Dear colleague,

The matrix element of a local effective core potential (ECP) between Gaussian functions and the overlap of a Gaussian with a free-electron partial wave both reduce to a radial integral over a power of $r$, a Gaussian and a single spherical Bessel function. I derive this integral for you in closed form, find the cases in which it is a polynomial times an exponential, and evaluate it for an $r^{-2}$ term on iodine in a model of NaI.

## Premises and conventions

I use atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_\mathrm{h}$). The order $l$ is a non-negative integer, the exponent $p$ is real and positive, and the power $n$ is real with $n+l>-1$. The parameter $k$ is real and non-negative unless I declare it complex, and $k^0=1$ also at $k=0$. The imaginary unit is the upright $\mathrm{i}$.

The modified and the ordinary spherical Bessel functions of the first kind are fixed by

$$i_l(v)=\frac{\sqrt\pi}{2}\sum_{q=0}^\infty\frac{(v/2)^{l+2q}}{q!\,\Gamma(l+q+3/2)},\qquad j_l(v)=\mathrm{i}^{-l}\,i_l(\mathrm{i}v), \tag{1}$$

so that $i_0(v)=\sinh v/v$ and $j_0(v)=\sin v/v$. The two integrals to be found are

$$I_{nl}(p,k)=\int_0^\infty r^n e^{-pr^2}i_l(kr)\,dr,\qquad J_{nl}(p,k)=\int_0^\infty r^n e^{-pr^2}j_l(kr)\,dr. \tag{2}$$

I write $(c)_q=c(c+1)\cdots(c+q-1)$ for the rising factorial, with $(c)_0=1$; for $c>0$ it equals $\Gamma(c+q)/\Gamma(c)$. Kummer's confluent hypergeometric function is, for $b>0$,

$$M(c,b,w)=\sum_{q=0}^\infty\frac{(c)_q}{(b)_q}\frac{w^q}{q!}. \tag{3}$$

Each term is the preceding one times a factor $(c+q)w/[(b+q)(q+1)]$, which tends to zero, so the series converges absolutely for every complex $w$. Finally, the substitution $t=pr^2$ in Euler's integral for the gamma function gives the Gaussian moments

$$\int_0^\infty r^\lambda e^{-pr^2}dr=\frac{\Gamma\big((\lambda+1)/2\big)}{2\,p^{(\lambda+1)/2}},\qquad \lambda>-1. \tag{4}$$

## From the ECP matrix element to the radial integral

I take the local ECP to be a multiplicative potential, centred at the origin, that is a sum of terms

$$U(r)=A\,r^{\nu-2}e^{-\zeta r^2},\qquad \nu=0,1,2,\dots,\quad \zeta\ge0. \tag{5}$$

Matrix elements are linear in the potential, so it suffices to treat one term. The two basis functions are real primitive Gaussians with centres $\mathbf R_1,\mathbf R_2$ and positive exponents $\alpha_1,\alpha_2$,

$$\chi_1=f_1(\mathbf r)\,e^{-\alpha_1|\mathbf r-\mathbf R_1|^2},\qquad \chi_2=f_2(\mathbf r)\,e^{-\alpha_2|\mathbf r-\mathbf R_2|^2},$$

where $f_1$ and $f_2$ are polynomials in $x,y,z$ that include the normalisation. When you expand the squares in the exponents, the integrand becomes

$$\chi_1U\chi_2=A\,e^{-\alpha_1R_1^2-\alpha_2R_2^2}\,f_1f_2\,r^{\nu-2}\,e^{-pr^2+\mathbf k\cdot\mathbf r},$$

$$p=\alpha_1+\alpha_2+\zeta,\qquad \mathbf k=2(\alpha_1\mathbf R_1+\alpha_2\mathbf R_2). \tag{6}$$

Choose the $z$ axis along $\mathbf k$, or along any direction if $\mathbf k$ vanishes, and put $u=\cos\theta$. Then $\mathbf k\cdot\mathbf r=kru$, and the dependence on the azimuth lies in the polynomial $f_1f_2$.

Consider one monomial of total degree $N$ in that polynomial. Its average over the azimuth vanishes unless the powers of $x$ and $y$ are both even. If they are, the average is a constant times $r^N$, times an integer power of $1-u^2$, times the power of $u$ that comes from $z$. The angular factor is thus a polynomial in $u$ of degree $N$ and parity $(-1)^N$, and so a combination of the Legendre polynomials $P_N,P_{N-2},\dots$, normalised to $P_l(1)=1$. The average of the whole product is a finite sum,

$$\overline{f_1f_2}=\sum_N\;\sum_{l=N,N-2,\dots}B_{Nl}\,r^N P_l(u), \tag{7}$$

which defines the coefficients $B_{Nl}$.

The remaining angular integral is that of $e^{vu}P_l(u)$ with $v=kr$. I insert Rodrigues' formula, $P_l=(2^l\,l!)^{-1}\,d^l(u^2-1)^l/du^l$, and integrate by parts $l$ times. The boundary terms vanish because $(u^2-1)^l$ has zeros of order $l$ at both ends, which leaves

$$\frac12\int_{-1}^1e^{vu}P_l(u)\,du=\frac{v^l}{2^{l+1}\,l!}\int_{-1}^1e^{vu}(1-u^2)^l\,du.$$

The exponential series converges uniformly on this interval and may be integrated term by term. Its odd powers drop out, and its even powers give beta integrals,

$$\int_{-1}^1u^{2q}(1-u^2)^l\,du=\frac{\Gamma(q+1/2)\,l!}{\Gamma(l+q+3/2)}.$$

With the duplication formula in the form $\Gamma(q+1/2)/(2q)!=\sqrt\pi/(4^q\,q!)$, the resulting series is that of (1):

$$\frac12\int_{-1}^1e^{vu}P_l(u)\,du=i_l(v). \tag{8}$$

The volume element supplies a factor $r^2$, which turns $r^{N+\nu-2}$ into $r^{N+\nu}$. The azimuth supplies $2\pi$ and (8) a further factor 2, so that

$$\langle\chi_1|U|\chi_2\rangle=4\pi A\,e^{-\alpha_1R_1^2-\alpha_2R_2^2}\sum_{N,l}B_{Nl}\,I_{N+\nu,\,l}(p,k). \tag{9}$$

The matrix element is therefore a finite sum of the integrals (2). Every one of them has $n=N+\nu\ge0$ and satisfies the premise $n+l>-1$, including those of the singular term $\nu=0$.

## The general radial integral

For $k>0$ the integrand of $I_{nl}$ is proportional to $r^{n+l}$ as $r\to0$, so the premise $n+l>-1$ is the condition for convergence at the origin. At large $r$, equation (8) and $|P_l|\le1$ give $i_l(kr)\le e^{kr}$, and the Gaussian secures convergence for every $p>0$.

Now insert the series (1) into (2). All terms are non-negative, so the monotone convergence theorem allows me to exchange sum and integral:

$$I_{nl}=\frac{\sqrt\pi}{2}\sum_{q=0}^\infty\frac{(k/2)^{l+2q}}{q!\,\Gamma(l+q+3/2)}\int_0^\infty r^{n+l+2q}e^{-pr^2}dr.$$

From here on I use the abbreviations

$$c=\frac{n+l+1}{2},\qquad b=l+\frac32,\qquad w=\frac{k^2}{4p}. \tag{10}$$

By (4) the integral in the $q$th term is $\Gamma(c+q)/(2p^{c+q})$. The factors $(k/2)^{2q}$ and $p^{-q}$ combine into $w^q$, and the powers of 2 that do not depend on $q$ combine into $2^{-l-2}$:

$$I_{nl}=\frac{\sqrt\pi\,k^l}{2^{l+2}\,p^c}\sum_{q=0}^\infty\frac{\Gamma(c+q)}{\Gamma(b+q)}\frac{w^q}{q!}.$$

Both $c$ and $b$ are positive, so I may take $\Gamma(c)/\Gamma(b)$ out of the sum, and what remains is the series (3). This gives the main result,

$$\boxed{\;\int_0^\infty r^ne^{-pr^2}i_l(kr)\,dr=\frac{\sqrt\pi\,k^l\,\Gamma(c)}{2^{l+2}\,\Gamma(l+3/2)\,p^c}\;M\!\left(c,\;l+\frac32,\;\frac{k^2}{4p}\right)\;} \tag{11}$$

for $p>0$ and $n+l>-1$. At $k=0$ it vanishes for $l>0$, and for $l=0$ it returns the moment (4), since $\Gamma(3/2)=\sqrt\pi/2$.

## When the result is a polynomial times an exponential

To separate a factor $e^w$ from (11), I multiply the series of $e^{-w}$ by that of $M(c,b,w)$. Both converge absolutely, so the product may be ordered by powers of $w$. With $1/(q-h)!=(-1)^h(-q)_h/q!$, the coefficient of $w^q$ is

$$\sum_{h=0}^q\frac{(-1)^{q-h}}{(q-h)!}\frac{(c)_h}{(b)_h\,h!}=\frac{(-1)^q}{q!}\sum_{h=0}^q\frac{(-q)_h\,(c)_h}{(b)_h\,h!}=\frac{(-1)^q}{q!}\frac{(b-c)_q}{(b)_q}.$$

The last step is the Chu–Vandermonde identity for a terminating sum, which applies because $b>0$. Comparison with (3) gives Kummer's transformation,

$$M(c,b,w)=e^w\,M(b-c,\,b,\,-w),\qquad b-c=\frac{l+2-n}{2}. \tag{12}$$

The series on the right stops if $b-c=-m$ with $m$ a non-negative integer, because $(-m)_q=0$ for $q>m$. For any other value of $b-c$ no factor of $(b-c)_q$ vanishes, and the series has infinitely many non-zero terms. Hence $I_{nl}$ is a polynomial in $k$ times $e^{k^2/4p}$ if and only if

$$n-l-2=2m,\qquad m=0,1,2,\dots, \tag{13}$$

that is, when $n-l-2$ is even and non-negative.

The polynomial is a generalised Laguerre polynomial, which I normalise by

$$L_m^{(b-1)}(v)=\frac{(b)_m}{m!}\,M(-m,b,v).$$

Under condition (13) we have $c=b+m$, so the ratio $\Gamma(c)/\Gamma(b)$ in (11) equals $(b)_m$ and cancels the same factor in this definition. The result is

$$I_{l+2+2m,\,l}=\frac{\sqrt\pi\,m!\,k^l}{2^{l+2}\,p^{\,l+m+3/2}}\;L_m^{(l+1/2)}(-w)\;e^{w}. \tag{14}$$

The first two polynomials are $L_0^{(l+1/2)}(-w)=1$ and $L_1^{(l+1/2)}(-w)=l+3/2+w$. In general $(-m)_q(-w)^q$ is non-negative for $q\le m$, so the terms of the polynomial add without cancellation.

In the matrix element (9) the growing factor $e^w$ meets the decaying prefactor. Inserting $w=|\alpha_1\mathbf R_1+\alpha_2\mathbf R_2|^2/p$ from (6) and collecting terms over the denominator $p$, you find

$$w-\alpha_1R_1^2-\alpha_2R_2^2=-\frac{\alpha_1\alpha_2|\mathbf R_1-\mathbf R_2|^2+\zeta\,(\alpha_1R_1^2+\alpha_2R_2^2)}{p}. \tag{15}$$

The right side is not positive, so the combined exponential is at most 1 for every position of the centres.

## Continuum partial waves

Let $k$ be complex for a moment. The absolute values of the terms in the series for $i_l(kr)$ are the terms of the series for $i_l(|k|r)$, and the integral of the latter is finite by (11). The dominated convergence theorem therefore permits the same exchange of sum and integral as before, and (11) holds for every complex $k$.

Now replace $k$ by $\mathrm{i}k$, with $k$ real again. The factor $k^l$ acquires $\mathrm{i}^l$, which cancels the $\mathrm{i}^{-l}$ in the definition of $j_l$, and $w$ changes sign:

$$J_{nl}=\frac{\sqrt\pi\,k^l\,\Gamma(c)}{2^{l+2}\,\Gamma(l+3/2)\,p^c}\;M\!\left(c,\;l+\frac32,\;-w\right). \tag{16}$$

The same replacement in (14) gives

$$J_{l+2+2m,\,l}=\frac{\sqrt\pi\,m!\,k^l}{2^{l+2}\,p^{\,l+m+3/2}}\;L_m^{(l+1/2)}(w)\;e^{-w}, \tag{17}$$

and its case $m=0$ is

$$\boxed{\;\int_0^\infty r^{l+2}e^{-pr^2}j_l(kr)\,dr=\frac{\sqrt\pi\,k^l}{2^{l+2}\,p^{\,l+3/2}}\;e^{-k^2/4p}\;} \tag{18}$$

To read (18) as an amplitude, I take the continuum electron to be free, with wave number $k$ and energy $k^2/2$. Its partial waves are $\sqrt{2/\pi}\,j_l(kr)Y_{l\mu}$, with orthonormal spherical harmonics $Y_{l\mu}$; they are normalised to $\delta(k-k')/k^2$. A Gaussian $r^le^{-pr^2}Y_{l\mu}$ on the same centre is orthogonal to the waves with other angular quantum numbers, and its overlap with the wave of the same $l$ and $\mu$ is $\sqrt{2/\pi}\,J_{l+2,l}$. The overlap is proportional to $k^l$ at threshold. Its logarithmic derivative is $l/k-k/2p$, so for $l>0$ it peaks at $k^2=2lp$.

You can check the constant in (18) with Parseval's theorem, which applies because the Gaussian is square integrable. Using (4) for the integral over $k$ and again for the integral over $r$,

$$\frac2\pi\int_0^\infty J_{l+2,l}^2\,k^2\,dk=\frac{\Gamma(l+3/2)}{2\,(2p)^{l+3/2}}=\int_0^\infty r^{2l+2}e^{-2pr^2}dr.$$

The squared overlaps thus add up to the squared norm of the Gaussian.

## The inverse-square term

In (9) the combination that decides termination is $n-l-2=(N-l)+\nu-2$, and $N-l$ is even and non-negative by (7). For even $\nu\ge2$ every integral therefore has the form (14), and for odd $\nu$ none has. For the $r^{-2}$ term, $\nu=0$, the integrals with $l\le N-2$ have the form (14), while those with $l=N$ do not. The family left to be evaluated is $I_{ll}$.

For $n=l$ we have $c=l+1/2$ and $b=c+1$. The ratio of rising factorials in (3) collapses to $c/(c+q)=(2l+1)/(2l+2q+1)$. Since $1/(2l+2q+1)$ is the integral of $t^{2l+2q}$ from 0 to 1, the uniformly convergent series can be summed under that integral:

$$M\!\left(l+\tfrac12,\,l+\tfrac32,\,w\right)=(2l+1)\int_0^1t^{2l}e^{wt^2}dt. \tag{19}$$

I take out the exponential by defining

$$g_l(w)=\int_0^1t^{2l}e^{-w(1-t^2)}dt=\frac{M(1,\,l+3/2,\,-w)}{2l+1}, \tag{20}$$

where the second form follows from (12). For $w\ge0$ the integral shows that $0<g_{l+1}<g_l\le1/(2l+1)$. In (11) the ratio $\Gamma(c)/\Gamma(b)$ is now $2/(2l+1)$, and with the length $r_0=k/2p$, for which $w=pr_0^2$, the result is

$$I_{ll}=\frac12\sqrt{\frac\pi p}\;e^w\,r_0^{\,l}\,g_l(w). \tag{21}$$

For $w>0$, rescaling $t$ in (20) gives $g_0=D(\sqrt w)/\sqrt w$, where $D(v)=e^{-v^2}\int_0^ve^{t^2}dt$ is Dawson's integral. The higher members follow by integrating the derivative of $t^{2l+1}e^{-w(1-t^2)}$ from 0 to 1:

$$(2l+1)\,g_l+2w\,g_{l+1}=1. \tag{22}$$

One value of Dawson's integral thus supplies all the non-terminating integrals of the $r^{-2}$ term for a given pair of primitives. An absolute error in $g_l$ passes to $g_{l+1}$ multiplied in magnitude by $(2l+1)/2w$. You therefore avoid amplifying it by running (22) upward where $2l+1\le2w$ and downward where $2l+1>2w$.

There is a second route to (21) for $l=0$, which uses no Bessel function. Write $r^{-2}=\int_0^\infty e^{-\tau r^2}d\tau$ and do the Gaussian integral over space first, as the positive integrand allows:

$$\int\frac{e^{-pr^2+\mathbf k\cdot\mathbf r}}{r^2}\,d^3r=\int_0^\infty\left(\frac{\pi}{p+\tau}\right)^{3/2}e^{k^2/[4(p+\tau)]}\,d\tau=\frac{2\pi^{3/2}}{\sqrt p}\int_0^1e^{wt^2}dt. \tag{23}$$

The last step is the substitution $t^2=p/(p+\tau)$. The right side equals $4\pi I_{00}$ from (21), as (9) requires.

The same family couples a Gaussian $r^le^{-\alpha r^2}Y_{l\mu}$ on the ECP centre to the continuum. The $r^{-2}$ of the potential cancels the $r^2$ of the volume element, so the matrix element with the free partial wave is $\sqrt{2/\pi}\,A\,J_{ll}$ with $p=\alpha+\zeta$. Equations (16) and (19) give

$$J_{ll}=\frac12\sqrt{\frac\pi p}\;r_0^{\,l}\int_0^1t^{2l}e^{-wt^2}dt, \tag{24}$$

where the integral is the Boys function $F_l(w)$. Rescaling $t$ by $\sqrt w$ and using (4) shows that $w^{l+1/2}F_l(w)$ tends to $\Gamma(l+1/2)/2$ at large $w$. Consequently

$$\lim_{k\to\infty}k^{l+1}J_{ll}=2^{l-1}\sqrt\pi\;\Gamma(l+1/2).$$

The coupling through the $r^{-2}$ term falls as the power $k^{-l-1}$, with a coefficient independent of $p$, whereas the overlap (18) falls as a Gaussian in $k$.

Compared with the overlap $J_{20}$ at the same $p$, the $l=0$ coupling $J_{00}$ reaches much higher wave numbers. I plot both divided by their values at $k=0$, which leaves $e^{-w}$ and $F_0(w)$, against $\sqrt w=k/(2\sqrt p)$, so that the curves hold for every $p$. At $\sqrt w=2$ you see that the overlap has fallen to 0.018 of its threshold value, while the coupling retains 0.44 of its own and has practically joined the asymptote $\sqrt\pi/(2\sqrt w)$, a straight line on these logarithmic axes.

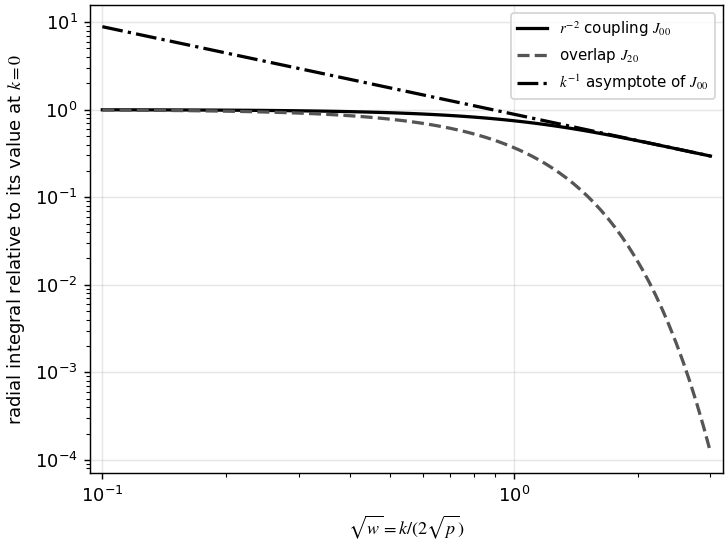

## Numerical illustration: an inverse-square term on iodine in NaI

I place an iodine nucleus at the origin and one nearest sodium neighbour at $\mathbf R=(0,0,d)$. In the halite structure this distance is half the cubic lattice constant. The compiled lattice constant of NaI at 300 K is 6.47 Å (listed by Wikipedia), so $d$ is 3.23 Å, or 6.113 $a_0$.

On iodine I put one term (5) with $\nu=0$, an assumed strength $A$ = 2 $E_\mathrm{h}a_0^2$ and an assumed exponent $\zeta$ = 0.5 $a_0^{-2}$. On sodium I put one s and three p primitives with a common assumed exponent $\alpha$ = 0.1 $a_0^{-2}$. The energies below rest on these three parameters and belong to this model. The normalised functions are

$$\chi_s=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha|\mathbf r-\mathbf R|^2},\qquad \chi_z=2\sqrt\alpha\,(z-d)\,\chi_s,\qquad \chi_x=2\sqrt\alpha\,x\,\chi_s,$$

and $\chi_y$ likewise. The positive lobe of $\chi_z$ points away from iodine. For every pair, (6) gives $p=2\alpha+\zeta$ and $k=4\alpha d$.

The azimuthal averages needed in (7) are

$$\overline{z-d}=rP_1-d,\qquad \overline{x^2}=\tfrac13r^2(P_0-P_2),$$

$$\overline{(z-d)^2}=\tfrac13r^2(P_0+2P_2)-2d\,rP_1+d^2.$$

Products odd in $x$ or $y$ average to zero, and $\overline{y^2}=\overline{x^2}$. Writing $U_{sz}=\langle\chi_s|U|\chi_z\rangle$ and so on, the block is therefore fixed by $U_{ss}$, $U_{sz}$, $U_{zz}$ and $U_{xx}=U_{yy}$. These need four radial integrals: $I_{00}$, $I_{11}$ and $I_{22}$ from (21), and $I_{20}=\sqrt\pi\,e^w/(4p^{3/2})$ from (14) with $m=0$.

I collect the normalisation, the prefactor of (9) and the factor $\tfrac12\sqrt{\pi/p}\,e^w$ into one energy, using (15) for the exponent:

$$K=\frac{2A\,(2\alpha)^{3/2}}{\sqrt p}\,\exp\!\left(-\frac{2\alpha\zeta d^2}{p}\right).$$

The matrix elements are then

$$U_{ss}=K\,g_0,\qquad U_{sz}=2\sqrt\alpha\,K\,(-d\,g_0+r_0\,g_1),$$

$$U_{zz}=4\alpha K\left(d^2g_0+\frac1{6p}-2d\,r_0\,g_1+\frac23r_0^2\,g_2\right),$$

$$U_{xx}=\frac{4\alpha K}{3}\left(\frac1{2p}-r_0^2\,g_2\right)=\frac{2\alpha K}{p}\,g_1. \tag{25}$$

The last equality uses $r_0^2=w/p$ and (22) with $l=1$. In the expressions that precede this equality, a term containing $g_l$ comes from the Bessel function of order $l$, and the terms without a $g_l$ come from the terminating integral $I_{20}$, of order 0.

The inputs give $p$ = 0.700 $a_0^{-2}$, $k$ = 2.45 $a_0^{-1}$, $r_0$ = 1.75 $a_0$, $w$ = 2.14 and $K$ = 55.9 meV. Equation (20) gives $g_0$ = 0.3006. Since $2w>3$, two upward steps of (22) amplify no absolute error, and they yield $g_1$ = 0.1638 and $g_2$ = 0.1191. The contributions of each order, in meV, are:

| Element | $l=0$ | $l=1$ | $l=2$ | Total |
|---|---|---|---|---|
| $U_{ss}$ | 16.79 | 0 | 0 | 16.79 |
| $U_{sz}$ | -64.93 | 10.11 | 0 | -54.82 |
| $U_{zz}$ | 256.35 | -78.15 | 5.41 | 183.61 |
| $U_{xx}$ | 5.32 | 0 | -2.71 | 2.61 |

You can reproduce the totals by the route of (23). At each $\tau$ the Gaussian has its mean at $z=k/[2(p+\tau)]$ and a variance $1/[2(p+\tau)]$ along each axis, which fixes the averages of $z-d$, $(z-d)^2$ and $x^2$; quadrature over $\tau$ then returns the same four values.

The sign of $U_{sz}$ follows from the position of the weight $\chi_s^2U$. Its centroid lies at $\bar z=I_{11}/I_{00}=r_0g_1/g_0$, which is 0.952 $a_0$ from iodine and so nearer to iodine than to sodium. By (25), $U_{sz}=-2\sqrt\alpha\,(d-\bar z)\,U_{ss}$, and this is negative for the positive $A$ of the model.

The order $l=2$ raises $U_{zz}$ and lowers each of $U_{xx}$ and $U_{yy}$ by half that amount, so it drops out of the sum over the three p functions. It does enter the individual elements: by (25), keeping the terminating integral $I_{20}$ and omitting $I_{22}$ would multiply $U_{xx}$ by $1/(3g_1)$, a factor of 2.04 in this model, and give 5.32 meV in place of 2.61 meV.